# Response of the basis size to single changes: CO₂ in cc-pCVTZ

## Question

A spherical shell of angular momentum $l$ is one contracted radial function multiplied by each of the $2l+1$ real solid harmonics. Contracted functions are counted, not primitive Gaussians. The cardinal number $X\ge 2$ is written D, T, Q for 2, 3, 4. The following compositions define the sets, and the results hold for these compositions.

| Set | Shells of angular momentum $l$ |
|---|---|
| cc-pVXZ, H | $X-l$ for $0\le l\le X-1$ |
| cc-pVXZ, B to F | $X+1-l$ for $0\le l\le X$ |
| cc-pVXZ, Al to Cl | as for B to F, plus one s and one p shell |
| Diffuse addition (prefix aug-) | one for each $l$ present in cc-pVXZ |
| Core addition (giving cc-pCVXZ), B to F | $X-1$ for $l=0$, and $X-l$ for $1\le l\le X-1$ |

The reference case is CO₂ in spherical cc-pCVTZ, with $N$ basis functions. Derive closed counting formulas. Then make each change below separately, and predict the sign and size of $\Delta N=N'-N$, first by reasoning and then by calculation. A prime marks the value after the change.

- **(a)** The cardinal number is raised to 4, or lowered to 2.
- **(b)** The core addition is removed.
- **(c)** The diffuse addition is made on every atom.
- **(d)** Cartesian shells replace the spherical shells.
- **(e)** One O atom is replaced by S, or by two H atoms. The new atoms carry cc-pVTZ.

Finally, **(f)**: how do changes (a) to (d) affect the number of double-excitation amplitudes?

## Solution

### Counting formulas

The principal expansion groups shells into levels $n=1,2,\dots$, where level $n$ has one shell for each $l=0,\dots,n-1$. A level therefore holds

$$\sum_{l=0}^{n-1}(2l+1)=n^2$$

functions. The first $m$ levels contain $m-l$ shells of angular momentum $l$, because that value occurs in each level from $l+1$ to $m$. Together they hold

$$P(m)=\sum_{l=0}^{m-1}(m-l)(2l+1)=\sum_{n=1}^{m}n^2=\frac{m(m+1)(2m+1)}{6}.$$

The closed form follows by induction, since it vanishes at $m=0$ and satisfies $P(m)-P(m-1)=m^2$.

The valence set of H consists of $X$ levels, and that of B to F of $X+1$ levels. One further s and p shell add $1+3=4$ functions. The core addition has the composition of $X$ levels less one s function. The counts per atom are thus

$$M_{\rm H}=\frac{X(X+1)(2X+1)}{6},\qquad M_{\rm B-F}=\frac{(X+1)(X+2)(2X+3)}{6},$$

$$M_{\rm Al-Cl}=M_{\rm B-F}+4,\qquad M_{\rm core}=\frac{X(X+1)(2X+1)}{6}-1.$$

The diffuse addition has the composition of the highest level of the valence set. It adds $X^2$ functions for H and $(X+1)^2$ for B to F and Al to Cl.

### Reference case

In cc-pCVTZ, each C or O atom has the valence set 4s3p2d1f with 30 functions and the core addition 2s2p1d with 13. This makes 6s5p3d1f, or 43 functions per atom. With $k=X+1$, the count for the three atoms is

$$N(X)=3\,[P(X+1)+P(X)-1]=2k^3+k-3,$$

so the reference value is $N=129$.

### (a) Changing the cardinal number

**Reasoning.** Raising $X$ adds one level to the valence set and one to the core addition, so $N$ rises. Levels grow as $n^2$, so the step up is larger than the step down. The leading term $2k^3$ predicts the factors $(5/4)^3=1.95$ and $(3/4)^3=0.422$.

**Calculation.** The two added levels give

$$N(X+1)-N(X)=3\,[(X+2)^2+(X+1)^2].$$

For cc-pCVQZ, $\Delta N=+123$ and $N'=252$, a factor of 1.95. For cc-pCVDZ, $\Delta N=-75$ and $N'=54$, a factor of 0.419. Both predicted factors are within one per cent of the calculated ones.

### (b) Removing the core addition

**Reasoning.** The count falls. The core addition is smaller than the valence set by one level and one s function, so less than half of the basis is lost. Since

$$P(m)=\tfrac13\left(m+\tfrac12\right)^3-\tfrac1{12}\left(m+\tfrac12\right),$$

the cubic terms put the core and valence parts in the ratio $(7/2)^3:(9/2)^3$. This predicts a loss of 32 %.

**Calculation.** Here $\Delta N=-3M_{\rm core}=-39$, leaving $N'=90$ in cc-pVTZ. The loss is 30.2 %. Both $M_{\rm core}$ and $M_{\rm B-F}$ have the leading term $X^3/3$, so the fraction lost tends to $1/2$ as $X\to\infty$.

### (c) Adding diffuse functions

**Reasoning.** Each atom gains $k^2$ functions on top of about $2k^3/3$. The predicted relative gain is $3/(2k)$, or 37.5 %. The gain is less than half of the step up in (a), which adds to each atom both a level of this size and a larger one.

**Calculation.** Here $\Delta N=3(X+1)^2=+48$, giving $N'=177$ in aug-cc-pCVTZ. The gain is 37.2 %. A quadratic addition to a cubic count gives a relative gain that tends to zero as $X\to\infty$.

At $X=3$ the diffuse addition exceeds the core addition, with 16 functions per atom against 13. At $X=4$ the order is reversed, with 25 against 29. The difference $M_{\rm core}-(X+1)^2$ increases by $X^2-2>0$ in the step from $X$ to $X+1$, so the reversal persists for all larger $X$.

The reversal of the core and diffuse additions appears as a crossing when the loss in (b) and the gain in (c) are plotted as fractions of $N$ for CO₂ in cc-pCVXZ, with the counting formulas continued between the integer values of $X$. The two curves cross between $X=3$ and $X=4$, after which the diffuse gain keeps falling towards zero while the core loss rises slowly towards $1/2$. The estimate of the loss from the cubic terms lies above the exact curve and approaches it as $X$ grows.

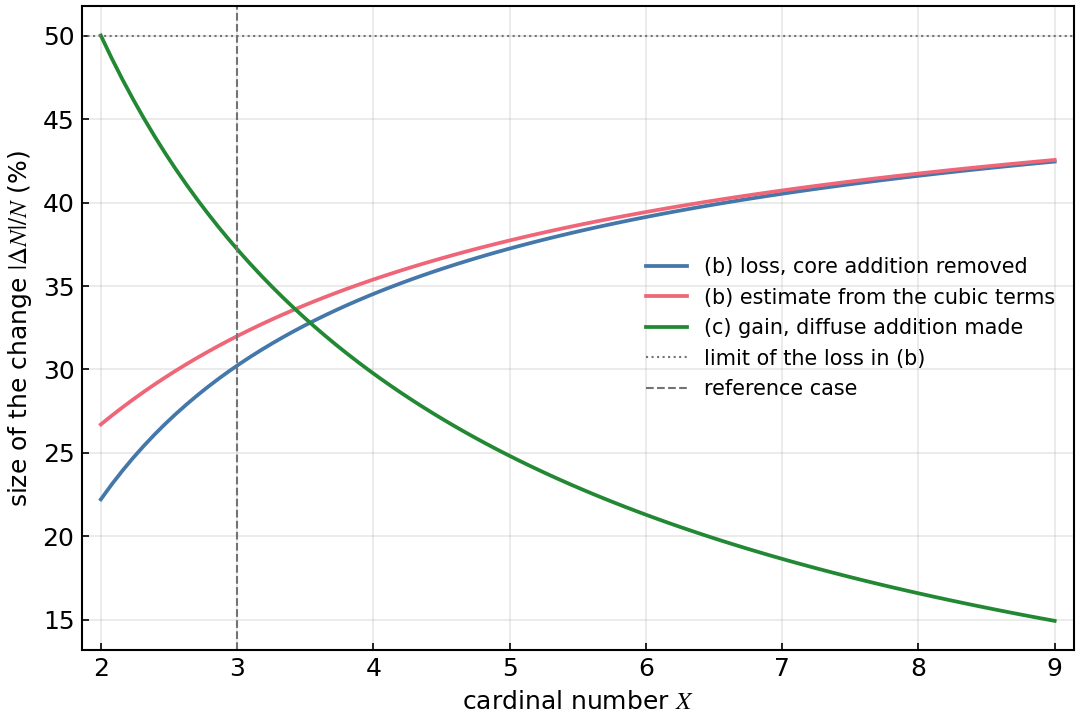

### (d) Using Cartesian shells

**Reasoning.** A Cartesian shell has one function for each monomial of degree $l$ in three coordinates, which makes $(l+1)(l+2)/2$ functions. The excess over a spherical shell is

$$\frac{(l+1)(l+2)}{2}-(2l+1)=\frac{l(l-1)}{2}.$$

The s and p shells keep their size, a d shell grows by $1/5$, and an f shell by $3/7$. The d and f shells hold 22 of the 43 functions on each atom. Multiplying this share by the two growth fractions places the gain between 10.2 % and 21.9 %.

**Calculation.** Each atom has three d shells with one extra function each, and one f shell with three extra functions. Hence $\Delta N=3\,(3\cdot1+1\cdot3)=+18$ and $N'=147$. The gain of 14.0 % lies within the predicted bounds.

### (e) Replacing one oxygen atom

**Reasoning for OCS.** Relative to the oxygen valence set, sulfur gains one s and one p shell, but it carries no core addition. The 2s2p1d that is lost contains the 1s1p that is gained, so $N$ falls although the new atom has more electrons. One atom is affected and its loss is partly compensated, so the decrease is less than a third of that in (b).

**Calculation.** Here $\Delta N=4-M_{\rm core}=5-P(X)=-9$ and $N'=120$, a loss of 7.0 %. The same substitution at $X=2$ would leave the count unchanged, because $P(2)=5$.

**Reasoning for H₂CO.** One H atom matches the core addition of oxygen to within one function. The other matches its valence set except for the highest level. The count therefore falls by about $k^2$ out of $2k^3$, a fraction $1/(2k)$, or 12.5 %.

**Calculation.** The change is

$$\Delta N=2P(X)-[P(X+1)+P(X)-1]=1-(X+1)^2.$$

This gives $\Delta N=-15$ and $N'=114$, a loss of 11.6 %.

### (f) Double-excitation amplitudes

Take a closed-shell reference determinant and a linearly independent basis, and correlate all 22 electrons of CO₂ in every case. There are $o=11$ occupied and $v=N-o$ virtual spatial orbitals. With occupied labels $i,j$ and virtual labels $a,b$, the spin-adapted amplitudes obey $t_{ij}^{ab}=t_{ji}^{ba}$. They form a symmetric matrix in the compound indices $(ia)$ and $(jb)$, with

$$D=\frac{ov\,(ov+1)}{2}$$

independent elements.

**Reasoning.** At fixed $o$, every added function enlarges the virtual space, so $v$ changes by a larger fraction than $N$. For $o\ge1$ and $v>0$,

$$\frac{d\ln D}{d\ln N}=\frac{N(2ov+1)}{v(ov+1)}=2+\frac{(2o^2-1)v+o}{v(ov+1)}>2.$$

Integration over $\ln N$ shows that $D'/D$ exceeds $(N'/N)^2$ when the basis grows and lies below it when the basis shrinks.

**Calculation.** The reference case has $v=118$, a logarithmic slope of 2.19, and 8.43 × 10⁵ amplitudes.

| Change | $N'$ | $\Delta N$ | $(N'/N)^2$ | $D'/D$ |
|---|---|---|---|---|
| (a) cc-pCVQZ | 252 | +123 | 3.82 | 4.17 |
| (a) cc-pCVDZ | 54 | -75 | 0.175 | 0.133 |
| (b) cc-pVTZ | 90 | -39 | 0.487 | 0.448 |
| (c) aug-cc-pCVTZ | 177 | +48 | 1.88 | 1.98 |
| (d) Cartesian cc-pCVTZ | 147 | +18 | 1.30 | 1.33 |

Each row obeys the predicted inequality. Raising the cardinal number to 4 less than doubles the basis but more than quadruples the number of amplitudes. Removing the core addition takes away less than a third of the basis but more than half of the amplitudes.